\textbf{Question.} An infinite square array of parallel vias has pitch $p$, radius $a$ and alternating polarity. How do the external inductance and the capacitance of each via scale, and what are they for a differential array of 2 µm diameter vias at 20 µm pitch in high-resistivity silicon?

\textbf{Answer.} Take perfectly conducting, unlined vias in a homogeneous, nonmagnetic medium, with fields transverse to the vias. Potentials are measured from neutral, and $L$ and $C'$ are per via and per length.

\textbf{Dimensional analysis.} $L/\mu_0$ and $C'/\varepsilon$ can depend only on $a/p$. The electric potential and the axial vector potential solve the same Laplace problem, so one function $\Lambda(a/p)$ fixes both:
\begin{equation}
L=\frac{\mu_0}{2\pi}\Lambda,\qquad C'=\frac{2\pi\varepsilon}{\Lambda},\qquad LC'=\mu_0\varepsilon .
\end{equation}
Scaling $a$ and $p$ together changes neither quantity. Changing $\varepsilon$ scales $C'$ and leaves $L$ alone.

\textbf{Thin vias.} Reflection in a plane midway between neighbouring rows reverses every polarity, so these planes are neutral. Each via therefore sits at the centre of a square cell of side $p$ with walls at zero potential. With $z=x+iy$ measured from the via axis, the Schwarz–Christoffel map
\begin{equation}
\zeta=\frac{z}{\kappa p}=\int_0^w\frac{dt}{\sqrt{1+t^4}},\qquad
\frac1\kappa=2\int_0^1\frac{dt}{\sqrt{1+t^4}}=\frac{\Gamma(1/4)^2}{4\sqrt\pi}
\end{equation}
takes the cell to the disc $|w|<1$. A line charge has reduced potential $-\ln|w|$. Since $w=\zeta+\zeta^5/10+\dots$, the leading result is $\Lambda=\ln(\kappa p/a)$, with $\kappa=$ 0.539.

For finite radius, put $\rho=a/(\kappa p)$ and add $B\,\mathrm{Re}(w^{-4}-w^4)$, which vanishes on the walls and carries no net charge. Cancelling the $\cos4\theta$ variation on the via gives $B=\rho^8/10$ to leading order. Because $w^{-4}=\zeta^{-4}-2/5+\dots$, the mean potential shifts by $-2B/5$:
\begin{equation}
\Lambda=\ln\frac{\kappa p}{a}-\frac1{25}\left(\frac{a}{\kappa p}\right)^8+\dots
\end{equation}

\textbf{Nearly touching vias.} Let $g=p/2-a\ll p$. Each of the four necks between via and wall has width $g+y^2/(2a)$, so
\begin{equation}
\frac{C'}{\varepsilon}\simeq4\int_{-\infty}^{\infty}\frac{dy}{g+y^2/(2a)}
=4\pi\sqrt{\frac{2a}{g}},\qquad \Lambda\simeq\frac12\sqrt{\frac gp}.
\end{equation}
Outside the necks the separation stays finite as $g\to0$. The correction to $C'/\varepsilon$ is thus bounded, and its relative size is $O(\sqrt{g/p})$.

\textbf{Geometric crossover.} In the thin-via form, $|d\ln C'/d\ln a|=1/\Lambda$. This sensitivity reaches one at $a/p=\kappa/e=$ 0.198; the setting has $a/p=$ 0.0500, on the weakly sensitive side.

The ratio $a/p$ is varied in the plot, which shows $L/\mu_0$ and $C'/\varepsilon$ from the thin-via form with its finite-radius term. As the vias thicken at fixed pitch, the inductance falls and the capacitance rises by the same factor, both ever more steeply on the logarithmic axes. At the ratio of this array the two curves stand at 0.379 and 2.64.

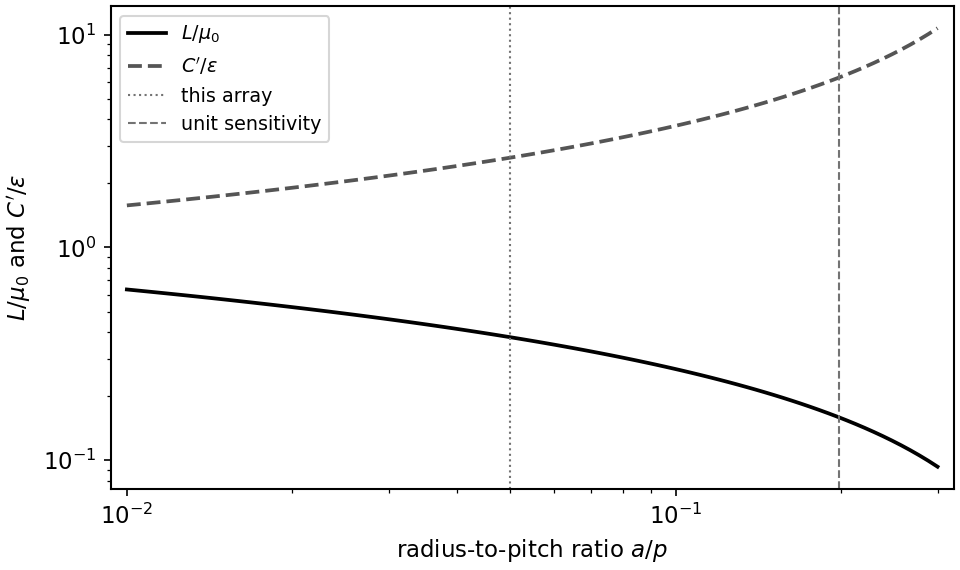

\textbf{Silicon conductivity.} For time dependence $e^{i\omega t}$, conductivity $\sigma$ and ohmic contact, the admittance per length is $Y'=2\pi(\sigma+i\omega\varepsilon)/\Lambda$. Hence
\begin{equation}
|Y'|\simeq
\begin{cases}
\omega C'\left[1+\tfrac12(\sigma/\omega\varepsilon)^2\right], & \omega\varepsilon\gg\sigma,\\[2pt]
(2\pi\sigma/\Lambda)\left[1+\tfrac12(\omega\varepsilon/\sigma)^2\right], & \omega\varepsilon\ll\sigma.
\end{cases}
\end{equation}
The crossover is $f_c=\sigma/(2\pi\varepsilon)$.

\textbf{Numbers.} Use the compiled static dielectric constant 11.7 (Ioffe Institute, 300 K), taken as frequency-independent, and an assumed resistivity of 10 Ω m. Then:

\begin{itemize}
\item $\Lambda=$ 2.38, with a finite-radius shift of −2.2 × 10⁻¹⁰;
\item $L=$ 4.76 × 10⁻⁷ H/m;
\item $C'=$ 2.74 × 10⁻¹⁰ F/m;
\item $f_c=$ 1.54 × 10⁸ Hz.
\end{itemize}

Opposite vias differ by twice the voltage to neutral. In the lossless limit the differential impedance, with the whole array driven in this pattern, is therefore
\begin{equation}
Z_{\mathrm{diff}}=2\sqrt{\frac{L}{C'}}=\frac{\Lambda}{\pi}\sqrt{\frac{\mu_0}{\varepsilon}},
\end{equation}
which equals 83.4 Ω.